# Peak efficiency and universal droop curve of the ABC model

## 1. Premises and conventions

The active layer of a light-emitting diode has area $S$ and thickness $d$. It is filled uniformly with electrons at density $n$ and with holes at the same density. The device is in a steady state at fixed temperature. Five premises define the model.

1. Electron–hole pairs recombine at the total rate per unit volume
$$R(n)=An+Bn^2+Cn^3 ,\qquad (1)$$
where $A$, $B$ and $C$ are positive and do not depend on $n$. The first term is recombination through defects, the second is radiative recombination, and the third is Auger recombination.

2. Each radiative event creates one photon. Photons absorbed inside the device create no new pairs in the active layer.

3. A fraction $\eta_i$ of the current supplies pairs that recombine in the active layer. The rest of the current produces no light. The fraction $\eta_i$ is independent of the current.

4. A photon created in the layer leaves the device with probability $\eta_x$, which is independent of $n$.

5. The mean photon energy $E$ is independent of $n$.

The internal quantum efficiency (IQE) is the radiative share of the recombination in the layer,
$$\eta(n)=\frac{Bn^2}{An+Bn^2+Cn^3}. \qquad (2)$$

The external quantum efficiency (EQE), written $\eta_e$, is the number of photons leaving the device per elementary charge passing through it. Of each charge, the fraction $\eta_i$ recombines in the layer, the fraction $\eta$ of that creates photons, and the fraction $\eta_x$ of these photons escapes. Therefore
$$\eta_e=\kappa\,\eta ,\qquad \kappa=\eta_i\eta_x . \qquad (3)$$

The symbol $P$ denotes the optical power leaving the device, $J$ the current density, and $q$ the positive elementary charge. The letter $p$ is reserved for a normalised optical power and never denotes the hole density.

## 2. The density of peak efficiency

For $n>0$, numerator and denominator of (2) can be divided by $n^2$:
$$\eta=\frac{B}{B+A/n+Cn}. \qquad (4)$$
The radiative coefficient now stands alone, and the density appears in the sum $A/n+Cn$. Since $B$ is positive and constant, $\eta$ is largest where this sum is smallest. Completing the square gives
$$\frac An+Cn=\left(\sqrt{\frac An}-\sqrt{Cn}\right)^2+2\sqrt{AC}. \qquad (5)$$
The square is non-negative, and it vanishes when $A/n=Cn$. This condition has one positive solution,
$$n_k=\sqrt{\frac AC}. \qquad (6)$$
The subscript $k$ marks quantities at the efficiency peak. Equation (5) shows that this is the global maximum of $\eta$ over all positive densities, and that no other density reaches it.

The derivative gives the same result and also shows how the efficiency changes on each side. From $\eta=Bn/(A+Bn+Cn^2)$ and the quotient rule,
$$\frac{d\eta}{dn}=\frac{B\left[(A+Bn+Cn^2)-n(B+2Cn)\right]}{(A+Bn+Cn^2)^2}
=\frac{B(A-Cn^2)}{(A+Bn+Cn^2)^2}. \qquad (7)$$
The efficiency rises for $n<n_k$ and falls for $n>n_k$. The fall beyond the peak is the efficiency droop of the model.

At the peak the sum in (5) equals $2\sqrt{AC}$. With the dimensionless quality factor
$$Q=\frac{B}{\sqrt{AC}}, \qquad (8)$$
equation (4) becomes
$$\eta_k=\frac{B}{B+2\sqrt{AC}}=\frac{Q}{Q+2}. \qquad (9)$$

The factor 2 has a direct meaning. The condition $A/n_k=Cn_k$ is equivalent to $An_k=Cn_k^3$, so defect and Auger recombination run at equal rates at the peak. The ratio of the radiative rate to either one of them is
$$\frac{Bn_k^2}{An_k}=\frac{B}{A}\sqrt{\frac AC}=Q. \qquad (10)$$
Out of $Q+2$ recombination events at the peak, on average $Q$ are radiative, one takes place through a defect, and one is an Auger event.

## 3. Replacing density by optical power

The layer has volume $Sd$. It creates $SdBn^2$ photons per unit time, of which the fraction $\eta_x$ escapes, each carrying the mean energy $E$. The emitted power is therefore
$$P=\eta_xE\,Sd\,Bn^2 . \qquad (11)$$
This power increases strictly with $n$, so each positive power belongs to one positive density. Let $P_k$ be the power emitted at $n=n_k$. It is the power at which the efficiency peaks; it is not a maximum of the power. Dividing (11) by its value at the peak cancels $\eta_x$, $E$, $S$, $d$ and $B$:
$$p=\frac{P}{P_k}=\left(\frac{n}{n_k}\right)^2,\qquad \frac{n}{n_k}=p^{1/2}. \qquad (12)$$

Now insert $n=n_kp^{1/2}$ into the two density-dependent terms of (4). Since $A/n_k=\sqrt{AC}$ and $Cn_k=\sqrt{AC}$,
$$\frac An=\sqrt{AC}\;p^{-1/2},\qquad Cn=\sqrt{AC}\;p^{1/2}. \qquad (13)$$
Dividing numerator and denominator of (4) by $\sqrt{AC}$ then yields
$$\boxed{\;\eta=\frac{Q}{Q+p^{1/2}+p^{-1/2}}\;} \qquad (14)$$
The three coefficients enter the reduced curve through the single number $Q$. At $p=1$ the result returns to (9).

It is convenient to define
$$D(p)=p^{1/2}+p^{-1/2}, \qquad (15)$$
so that $\eta=Q/(Q+D)$. Solving for $D$ removes the last parameter from the right-hand side:
$$Q\left(\frac1\eta-1\right)=p^{1/2}+p^{-1/2}. \qquad (16)$$
This is the universal form of the curve. Under the stated premises, all devices follow the same function of $p$ when the ratio of non-radiative to radiative recombination, $(1-\eta)/\eta$, is multiplied by the device's own $Q$.

## 4. Symmetry, width and droop

Replacing $p$ by $1/p$ exchanges the two terms of $D$ and leaves their sum unchanged. Hence
$$\eta(p)=\eta(1/p). \qquad (17)$$
On a logarithmic power axis the efficiency curve is symmetric about its peak. With $u=\ln p$,
$$D=e^{u/2}+e^{-u/2}=2\cosh\frac u2 ,\qquad \frac{\eta}{\eta_k}=\frac{Q+2}{Q+2\cosh(u/2)}. \qquad (18)$$
Near the peak, $2\cosh(u/2)=2+u^2/4+O(u^4)$. Expansion of the quotient gives
$$\frac{\eta}{\eta_k}=1-\frac{u^2}{4(Q+2)}+O(u^4). \qquad (19)$$
The curvature at the peak thus decreases as $Q$ increases: a device with a higher peak IQE also has a flatter relative peak.

The flattening of the relative peak with increasing $Q$, derived in (19), is illustrated by plotting $\eta/\eta_k$ from (18) against $p$ on a logarithmic axis, with $Q$ held fixed along each curve. Every curve is symmetric about $p=1$, as (17) requires, and away from the peak a curve with larger $Q$ lies higher on both sides.

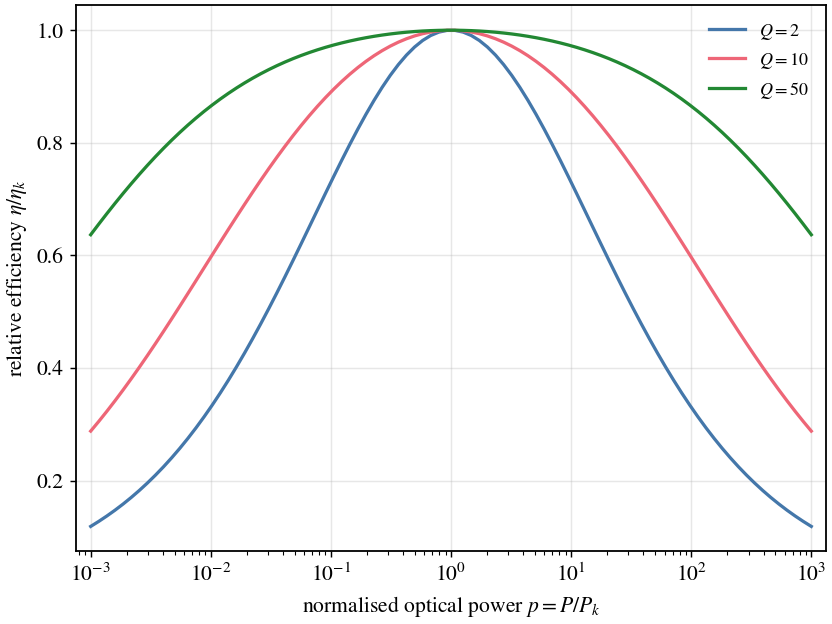

The relative loss from the peak follows from (14) and (9) without expansion:
$$1-\frac{\eta}{\eta_k}=1-\frac{Q+2}{Q+D}=\frac{D-2}{Q+D},\qquad D-2=\left(p^{1/4}-p^{-1/4}\right)^2. \qquad (20)$$
For $p>1$ this is the droop.

The powers at which the efficiency has fallen to a fraction $f$ of its peak, with $0<f<1$, satisfy $Q+D=(Q+2)/f$. Let $x=n/n_k=p^{1/2}$ and
$$s=\frac{Q+2}{f}-Q . \qquad (21)$$
Then $x+1/x=s$, or $x^2-sx+1=0$. Because $s-2=(Q+2)(1-f)/f>0$, both roots are real and positive. The corresponding powers are
$$p_\pm=\left(\frac{s\pm\sqrt{s^2-4}}{2}\right)^2,\qquad p_+p_-=1. \qquad (22)$$
The product follows from the constant term of the quadratic equation and agrees with the symmetry (17).

## 5. The straight line for the inverse EQE

Equations (3) and (14) give
$$\frac1{\eta_e}=\frac{1}{\kappa}\,\frac{Q+D}{Q}
=\frac1\kappa+\frac{1}{\kappa Q}\left(p^{1/2}+p^{-1/2}\right). \qquad (23)$$
The inverse EQE is therefore linear in $D$, with intercept $a$ and slope $b$:
$$a=\frac1\kappa,\qquad b=\frac1{\kappa Q},\qquad \kappa=\frac1a,\qquad Q=\frac ab. \qquad (24)$$
The intercept lies at $D=0$, which is outside the physical range $D\ge2$, so it is obtained by extrapolation. The peak is the end point $D=2$ of the physical line. The low-power branch $p<1$ and the high-power branch $p>1$ lie on the same line.

The merging of the branches tests the choice of $P_k$. Suppose that a value $P'=gP_k$ is used in its place, and let $p'=P/P'$. Then $p=gp'$. With $r=p'^{1/2}$, the values of $1/\eta_e$ at $p'$ and at $1/p'$ differ by
$$b\left(\sqrt g\,r+\frac1{\sqrt g\,r}-\frac{\sqrt g}{r}-\frac{r}{\sqrt g}\right)
=b\left(\sqrt g-\frac1{\sqrt g}\right)\left(r-\frac1r\right). \qquad (25)$$
For $r\ne1$ this difference vanishes when $g=1$ and at no other positive $g$. A wrong peak power splits the line into two branches.

The peak power can also be found without locating the peak by eye. Writing $p=P/P_k$ in (23) gives
$$\frac1{\eta_e}=a+c_1P^{1/2}+c_2P^{-1/2},\qquad c_1=\frac{b}{\sqrt{P_k}},\qquad c_2=b\sqrt{P_k}. \qquad (26)$$
Multiplication by $P^{1/2}$ turns the right-hand side into a quadratic polynomial in $P^{1/2}$. Three readings at different powers therefore determine $a$, $c_1$ and $c_2$ uniquely. The model parameters follow from
$$P_k=\frac{c_2}{c_1},\qquad b=\sqrt{c_1c_2},\qquad Q=\frac{a}{\sqrt{c_1c_2}}. \qquad (27)$$

## 6. The same curve against current

In the steady state the pairs supplied per unit time and volume equal the pairs that recombine:
$$\frac{\eta_iJ}{qd}=R(n),\qquad J=\frac{qd}{\eta_i}\left(An+Bn^2+Cn^3\right). \qquad (28)$$
Insert $n=n_kx$. By (10) and the equality of the two non-radiative rates at the peak, $Bn_k^2=QAn_k$ and $Cn_k^3=An_k$. Thus
$$R=An_k\left(x+Qx^2+x^3\right),\qquad R_k=An_k(Q+2), \qquad (29)$$
and the normalised current density is
$$\frac{J}{J_k}=\frac{x(1+Qx+x^2)}{Q+2}=p\,\frac{Q+D}{Q+2}=p\,\frac{\eta_k}{\eta}. \qquad (30)$$
The second form follows by taking a factor $x^2=p$ out of the numerator. Together, (14) and (30) give the efficiency as a function of current, with $p$ as the curve parameter.

The symmetry in power does not carry over to current. For two operating points $p$ and $1/p$ with equal efficiency $\eta$, multiplication of their normalised currents gives
$$\frac{J(p)}{J_k}\,\frac{J(1/p)}{J_k}=\left(\frac{\eta_k}{\eta}\right)^2 . \qquad (31)$$
Away from the peak this product exceeds 1. On a logarithmic current axis the high-current point therefore lies farther from the peak than the low-current point of equal efficiency.

The limits show the same asymmetry. For $x\to0$, (14) gives $\eta\to Qx$ and (30) gives $J/J_k\to x/(Q+2)$. For $x\to\infty$ the corresponding forms are $\eta\to Q/x$ and $J/J_k\to x^3/(Q+2)$. Eliminating $x$ yields
$$\eta\to Q(Q+2)\frac{J}{J_k}\quad(J\to0),\qquad
\eta\to Q\left[(Q+2)\frac{J}{J_k}\right]^{-1/3}\quad(J\to\infty). \qquad (32)$$
The efficiency rises linearly with current at the low end and falls as the inverse cube root at the high end.

## 7. What the curve determines

Efficiency, power and current in the steady state do not fix $A$, $B$ and $C$ separately. For any positive number $\lambda$, the replacement
$$n\to n/\lambda,\qquad A\to\lambda A,\qquad B\to\lambda^2B,\qquad C\to\lambda^3C \qquad (33)$$
leaves each of the three terms in (1) unchanged. By (11) and (28), $P$ and $J$ are unchanged too, and $Q$ keeps its value because $\lambda^2B/\sqrt{\lambda^4AC}=B/\sqrt{AC}$.

One further datum removes this freedom. If $B$ is known, along with $d$ and $\eta_i$, the radiative rate at the peak is $Bn_k^2=\eta_k\eta_iJ_k/(qd)$. Moreover, $\sqrt{AC}=B/Q$, while $\sqrt{A/C}=n_k$. The product and the quotient of these two relations give $A$ and $C$:
$$n_k=\sqrt{\frac{\eta_k\eta_iJ_k}{qdB}},\qquad A=\frac{Bn_k}{Q},\qquad C=\frac{B}{Qn_k}. \qquad (34)$$

## 8. Numerical illustration: a violet double heterostructure

Consider a model InGaN double heterostructure on a bulk GaN substrate, emitting at a vacuum wavelength of 405 nm. The photon energy is $E=hc/\lambda_0$ = 3.06 eV, where $\lambda_0$ is this wavelength. All other inputs are assumed parameters of the model:

| Assumed parameter | Value |
|---|---|
| Defect coefficient $A$ | 4 × 10⁶ $\mathrm{s^{-1}}$ |
| Radiative coefficient $B$ | 2 × 10⁻¹¹ $\mathrm{cm^3\,s^{-1}}$ |
| Auger coefficient $C$ | 10⁻³⁰ $\mathrm{cm^6\,s^{-1}}$ |
| Active-layer thickness $d$ | 30 nm |
| Active area $S$ | 0.1 $\mathrm{mm^2}$ |
| Injection fraction $\eta_i$ | 0.9 |
| Extraction probability $\eta_x$ | 0.8 |

Equations (6), (8) and (9) give a peak density $n_k$ = 2.00 × 10¹⁸ $\mathrm{cm^{-3}}$, a quality factor $Q$ = 10.0 and a peak IQE of 83.3 %. The operating points below follow from (11) and (28). The EQE is the ratio of the emitted photon rate, $P/E$, to the rate of charges, $JS/q$.

| $p$ | $n$ ($\mathrm{cm^{-3}}$) | $J$ ($\mathrm{A\,cm^{-2}}$) | $P$ (mW) | $\eta_e$ | $1/\eta_e$ |
|---|---|---|---|---|---|
| 1/16 | 5.00 × 10¹⁷ | 3.81 | 5.89 | 0.505 | 1.98 |
| 1 | 2.00 × 10¹⁸ | 51.3 | 94.2 | 0.600 | 1.67 |
| 4 | 4.00 × 10¹⁸ | 214 | 377 | 0.576 | 1.74 |
| 16 | 8.00 × 10¹⁸ | 974 | 1510 | 0.505 | 1.98 |

The first and last rows have equal efficiency, as (17) requires. Between $p=1$ and $p=16$ the efficiency droops by 15.8 % of its peak value, while the current density rises by a factor of 19.0.

The three rows away from the peak suffice to recover the reduced parameters. Solving (26) for these rows gives the intercept $a$ = 1.39. With (27), the recovered peak power is 94.2 mW and the recovered quality factor is 10.0. The efficiency product is $\kappa=1/a$ = 0.720. These values agree with the peak row and with the assumed parameters.

Finally, set $f$ = 0.9 in (21) and (22). The efficiency stays at or above this fraction of its peak for powers between 0.111 $P_k$ and 9.00 $P_k$, that is, between 10.5 mW and 848 mW. By (30), the corresponding current densities are 6.33 $\mathrm{A\,cm^{-2}}$ and 513 $\mathrm{A\,cm^{-2}}$.